# Ripples on a current-carrying metal edge: a two-amplitude model

Consider a metal stripe, such as a gold line, whose lithographically cut edge is slightly wavy. A current flows along the stripe, and the electron wind pushes atoms along the edge. We describe one ripple by two amplitudes, solve their motion in closed form, and compare the solution with the law for a small-slope edge of arbitrary profile. At each **Predict**, write down an answer before reading on.

## 1. Premises

The film lies in the $xy$ plane, and nothing varies across its thickness. We first treat one edge of an infinitely wide stripe, so the metal fills $y<h(x,t)$. Subscripts $x$ and $y$ denote partial derivatives.

**Current.** The conductivity is uniform and isotropic, the surroundings insulate, and the current adjusts instantly to the shape. The potential $\phi$ then obeys Laplace's equation, with the field $E_0$ along $x$ far inside the metal. No current crosses the edge:

$$\phi_y=h_x\,\phi_x\quad\text{at } y=h. \tag{1}$$

**Wind force.** An edge atom feels the tangential force $Z^*eE_{\rm tan}$, where $E_{\rm tan}$ is the local tangential field, $e$ the elementary charge and $Z^*$ a constant effective charge number. On a straight edge the force is $F=Z^*eE_0$. We choose the $+x$ direction along this force, so $F>0$.

**Capillarity.** The side wall has an isotropic surface energy $\gamma$, the metal is free of stress, and the temperature is uniform. By the Gibbs–Thomson relation the chemical potential exceeds that of a straight edge by $\Omega\gamma\kappa$. Here $\Omega$ is the atomic volume and $\kappa=-h_{xx}/(1+h_x^2)^{3/2}$ is the curvature, positive on a crest.

**Transport.** Atoms move along the edge and by no other path. Let $J$ be the volume of metal passing a point of the edge per unit time and unit film thickness. With a mobility $M$ that is independent of the edge's orientation, and with arc length $l$,

$$J=M\left(F\,\frac{E_{\rm tan}}{E_0}-\Omega\gamma\,\frac{\partial\kappa}{\partial l}\right),\qquad \frac{\partial h}{\partial t}=-J_x. \tag{2}$$

The second equation expresses conservation of volume.

**Small slopes.** We work to first order in $h$. To this order $\partial/\partial l=\partial/\partial x$ and $\kappa=-h_{xx}$.

## 2. Two basis functions

> **Predict.** How many real amplitudes are needed to describe a ripple that can both shrink and travel?

One amplitude multiplying a fixed function can change the height of a ripple, but it cannot move its zeros. Two amplitudes can encode a height and a position. For a wavelength $\lambda$ and $k=2\pi/\lambda>0$, take

$$h=a(t)\cos kx+b(t)\sin kx. \tag{3}$$

> **Predict.** Is the field along the edge stronger on a crest, where the metal bulges outward, or in a trough?

Write $\phi=-E_0x+\phi_1$. The harmonic functions of wavenumber $k$ that vanish deep in the metal are $e^{ky}\cos kx$ and $e^{ky}\sin kx$. To first order, condition (1) reads $\partial\phi_1/\partial y=-E_0h_x$ at $y=0$. Since $h_x=k(-a\sin kx+b\cos kx)$, matching the coefficients gives

$$\phi_1=E_0\,e^{ky}\,(a\sin kx-b\cos kx). \tag{4}$$

The tangential field is $-(\phi_x+h_x\phi_y)/\sqrt{1+h_x^2}$. The product $h_x\phi_y$ is of second order, and so is the departure of the square root from 1. What remains is $-\phi_x$ at $y=0$:

$$E_{\rm tan}=E_0\,(1-kh). \tag{5}$$

The field is weakened on a crest and strengthened in a trough, by a fraction equal to $k$ times the local displacement.

## 3. The equations of motion

> **Predict.** Atoms are pushed toward $+x$, quickly through the troughs and slowly over the crests. On which side of a crest do they pile up?

Follow the atoms from a trough up to the next crest. Their wind-driven flux falls along the way, so metal accumulates on the flank facing $-x$. From the crest down to the next trough the flux rises, so the flank facing $+x$ loses metal. The crest should therefore shift toward $-x$.

To check this, insert (5) and $\kappa=k^2h$ into (2):

$$J=MF(1-kh)-M\Omega\gamma k^2h_x,$$

$$\frac{\partial h}{\partial t}=MFk\,h_x-M\Omega\gamma k^4\,h. \tag{6}$$

The uniform flux $MF$ has dropped out, so the wind acts on the shape through the redistribution of the current. Both $h$ and $h_x$ are combinations of $\cos kx$ and $\sin kx$. No third function is generated, and the two-amplitude model therefore solves the linearized problem without truncation.

Define

$$\omega=MFk^2,\qquad \Gamma=M\Omega\gamma k^4. \tag{7}$$

Collecting the cosine and sine terms of (6) gives

$$\frac{d}{dt}\begin{pmatrix}a\\ b\end{pmatrix}=\begin{pmatrix}-\Gamma&\omega\\ -\omega&-\Gamma\end{pmatrix}\begin{pmatrix}a\\ b\end{pmatrix}. \tag{8}$$

## 4. Solution in closed form

> **Predict.** Can a large enough force make the amplitude $\sqrt{a^2+b^2}$ grow?

Multiply the first row of (8) by $2a$ and the second by $2b$, and add. The terms $2\omega ab$ and $-2\omega ab$ cancel:

$$\frac{d}{dt}(a^2+b^2)=-2\Gamma\,(a^2+b^2). \tag{9}$$

The force is absent from (9), so no value of $F$ amplifies the ripple. The wind supplies the antisymmetric part of the matrix, which rotates the vector $(a,b)$. Capillarity supplies a negative multiple of the unit matrix, which shortens the vector. The two parts commute, and the solution is their product:

$$\begin{pmatrix}a(t)\\ b(t)\end{pmatrix}=e^{-\Gamma t}\begin{pmatrix}\cos\omega t&\sin\omega t\\ -\sin\omega t&\cos\omega t\end{pmatrix}\begin{pmatrix}a(0)\\ b(0)\end{pmatrix}. \tag{10}$$

The eigenvalues of the matrix in (8) are $-\Gamma\pm i\omega$. Starting from $a(0)=a_0$ and $b(0)=0$, equations (3) and (10) give

$$h=a_0\,e^{-\Gamma t}\cos(kx+\omega t). \tag{11}$$

A crest keeps $kx+\omega t$ constant, so its velocity is

$$v=-\frac{\omega}{k}=-MFk. \tag{12}$$

The ripple travels against the force on the atoms, as the flux argument indicated.

> **Predict.** The current runs for a time $t$ and is then reversed for an equal time. What is left of the ripple?

Reversal changes the sign of $\omega$ and leaves $\Gamma$ unchanged. The two rotations in (10) cancel while the two decay factors multiply. The ripple returns to its starting position with the amplitude $a_0e^{-2\Gamma t}$.

## 5. Numbers for a model stripe

Let the mobile atoms occupy a layer of thickness $\delta$ on the side wall and have a diffusion coefficient $D$. By the Einstein relation their drift velocity per unit force is $D/k_BT$, so $M=\delta D/k_BT$.

The following material parameters are assumed. The results belong to this model stripe and are not properties of gold.

| Assumed parameter | Value |
|---|---|
| Atomic volume $\Omega$ | 0.02 nm³ |
| Surface energy $\gamma$ | 1 J/m² |
| Mobile layer thickness $\delta$ | 0.3 nm |
| Diffusion coefficient $D$ | 10⁻¹² m²/s |
| Effective charge number $Z^*$ | −10 |

Take a temperature of 500 K and a field $E_0$ of −300 V/m. Both $Z^*$ and $E_0$ are negative, so the atoms are pushed toward $+x$, along the electron flow. The force $F$ is 4.81 × 10⁻¹⁶ N. The two coefficients in (7) are then $MF$ = 20.9 nm²/s and $M\Omega\gamma$ = 8.69 × 10⁵ nm⁴/s.

For a wavelength of 2000 nm and an initial amplitude of 5 nm, $\omega$ is 2.06 × 10⁻⁴ s⁻¹ and $\Gamma$ is 8.47 × 10⁻⁵ s⁻¹. Equations (10) and (12) give:

| $t$ (s) | $a$ (nm) | $b$ (nm) | Amplitude (nm) | Crest position (nm) |
|---|---|---|---|---|
| 0 | 5 | 0 | 5 | 0 |
| 4000 | 2.42 | −2.62 | 3.56 | −262 |
| 8000 | −0.199 | −2.53 | 2.54 | −525 |
| 12000 | −1.42 | −1.12 | 1.81 | −787 |

The cosine amplitude changes sign as the crest moves past a quarter of a wavelength, while the total amplitude falls steadily.

> **Predict.** If the wavelength is doubled, what happens to the speed, to the decay time, and to the distance covered in one decay time?

The speed is proportional to $k$ and is halved. The decay time $1/\Gamma$ is proportional to $k^{-4}$ and grows 16-fold. Their product, $|v|/\Gamma=F/(\Omega\gamma k^3)$, grows 8-fold.

| $\lambda$ (nm) | $v$ (nm/s) | $1/\Gamma$ (s) | Distance in one decay time (nm) | $\omega/\Gamma$ |
|---|---|---|---|---|
| 500 | −0.262 | 46.1 | 12.1 | 0.152 |
| 1000 | −0.131 | 738 | 96.9 | 0.609 |
| 2000 | −0.0656 | 1.18 × 10⁴ | 775 | 2.44 |
| 4000 | −0.0328 | 1.89 × 10⁵ | 6200 | 9.74 |

With the same initial amplitude for all four ripples, the largest slope $ka_0$ is 0.0628. The last column is the phase, in radians, through which a ripple turns in one decay time. The mobility cancels from it:

$$\frac{\omega}{\Gamma}=\left(\frac{\lambda}{\lambda_c}\right)^2,\qquad \lambda_c=2\pi\sqrt{\frac{\Omega\gamma}{F}}. \tag{13}$$

Here $\lambda_c$ is 1280 nm. The two shorter ripples turn through less than one radian in a decay time, and the two longer ones through more. Ripples on both sides of $\lambda_c$ decay.

## 6. Comparison with the general statement

Now let $h\propto e^{ikx+st}$, with a real, nonzero $k$ of either sign and a complex rate $s$.

> **Predict.** Does the wind contribute $iMFk^2$ or $iMFk|k|$ to $s$?

The potential must vanish deep in the metal for both signs of $k$, so it varies as $e^{|k|y}$. Condition (1) gives $\phi_1=-iE_0\,\mathrm{sgn}(k)\,h\,e^{|k|y}$, and hence $E_{\rm tan}=E_0(1-|k|h)$. The flux is $J=MF(1-|k|h)+M\Omega\gamma h_{xxx}$, and conservation of volume yields

$$\boxed{s(k)=iMF\,k|k|-M\Omega\gamma\,k^4.} \tag{14}$$

The factor $k|k|$ is odd, so $s(-k)$ is the complex conjugate of $s(k)$ and a real edge stays real. For $k>0$, the pair $s(\pm k)=-\Gamma\pm i\omega$ coincides with the two eigenvalues of the small model. The general linear problem thus consists of independent copies of (8), one for each wavelength.

The phase of a mode is $kx+t\,\mathrm{Im}\,s$. Its phase and group velocities are

$$v=-\frac{\mathrm{Im}\,s}{k}=-MF|k|,\qquad v_g=-\frac{d\,\mathrm{Im}\,s}{dk}=-2MF|k|. \tag{15}$$

The waves are dispersive: the envelope of a narrow-band packet moves against the force twice as fast as its crests.

For a periodic edge of zero mean with initial Fourier coefficients $h_k$, Parseval's theorem gives the mean square displacement

$$\langle h^2\rangle=\sum_k|h_k|^2\,e^{-2M\Omega\gamma k^4t}. \tag{16}$$

This generalizes (9), and it too is independent of $F$.

> **Predict.** Does (16) forbid the highest point of the edge from rising?

It does not. Set $\gamma=0$, take $k>0$, and start from $h=a_0(\cos kx-\cos2kx)$. Since

$$\cos u-\cos2u=\tfrac98-2\left(\cos u-\tfrac14\right)^2,$$

the highest point is at $9a_0/8$. The second harmonic turns at the rate $4\omega$. With $\xi=kx+\omega t$, the edge at later times is

$$h=a_0\left[\cos\xi-\cos(2\xi+2\omega t)\right].$$

At $\omega t=\pi/2$ this becomes $a_0(\cos\xi+\cos2\xi)$, with a peak of $2a_0$. The mean square has stayed at $a_0^2$ throughout. Dispersion has brought two crests together without amplifying either wave.

## 7. A stripe with two edges

Let the edges lie at $y=W/2+h_+$ and $y=-W/2-h_-$, so that both displacements count outward, and require $|h_\pm|\ll W$. Any pair of ripples is the sum of a width mode, with $h_-=h_+$, and a meander mode, with $h_-=-h_+$. Take $h_+$ in the form (3).

> **Predict.** Which of $\omega$ and $\Gamma$ is changed by the second edge?

The curvature is a local property of each edge, so $\Gamma$ is unchanged. The potential must now satisfy the insulating condition on both edges. This is achieved by replacing $e^{ky}$ in (4) with $\cosh ky/\sinh(kW/2)$ for the width mode and with $\sinh ky/\cosh(kW/2)$ for the meander mode. The field on each edge becomes $E_0(1-gkh_\pm)$, where

$$g=\coth\frac{kW}{2}\quad\text{(width mode)},\qquad g=\tanh\frac{kW}{2}\quad\text{(meander mode)}. \tag{17}$$

Each mode obeys (8) with $\omega$ replaced by $g\omega$. Because $g$ is real and positive, both modes travel against the force and neither is amplified.

For a width of 2000 nm and a wavelength of 2000 nm, $g$ is 1.0037 for the width mode and 0.9963 for the meander mode. At a wavelength of 4000 nm the factors are 1.0903 and 0.9172.

For $kW\to0$ the velocity of the width mode, $-gMFk$, tends to $-2MF/W$. Conservation of current gives the same limit: a slowly varying width carries the field $E_0W/(W+2h_+)\approx E_0(1-2h_+/W)$, and (2) turns this into the drift velocity $-2MF/W$.

For $kW\to\infty$ both factors tend to 1 and (14) is recovered. Under the premises of §1, equation (14) therefore describes small-slope ripples with $|k|W\gg1$.

The wavelength $\lambda$ is varied in the figure, which compares the speeds $gMFk$ of the two modes with the single-edge speed $MFk$ for $W$ = 2000 nm and $MF$ = 20.9 nm²/s. Up to $\lambda=W$ both modes follow the single-edge result to within 0.4%. At longer wavelengths the curves separate: the width mode levels off at $2MF/W$ = 0.0209 nm/s, while the meander mode becomes slower than a ripple on a single edge.

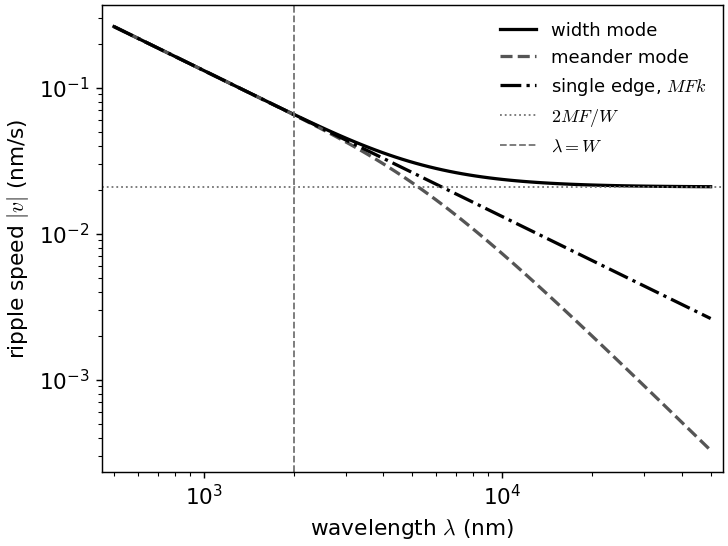

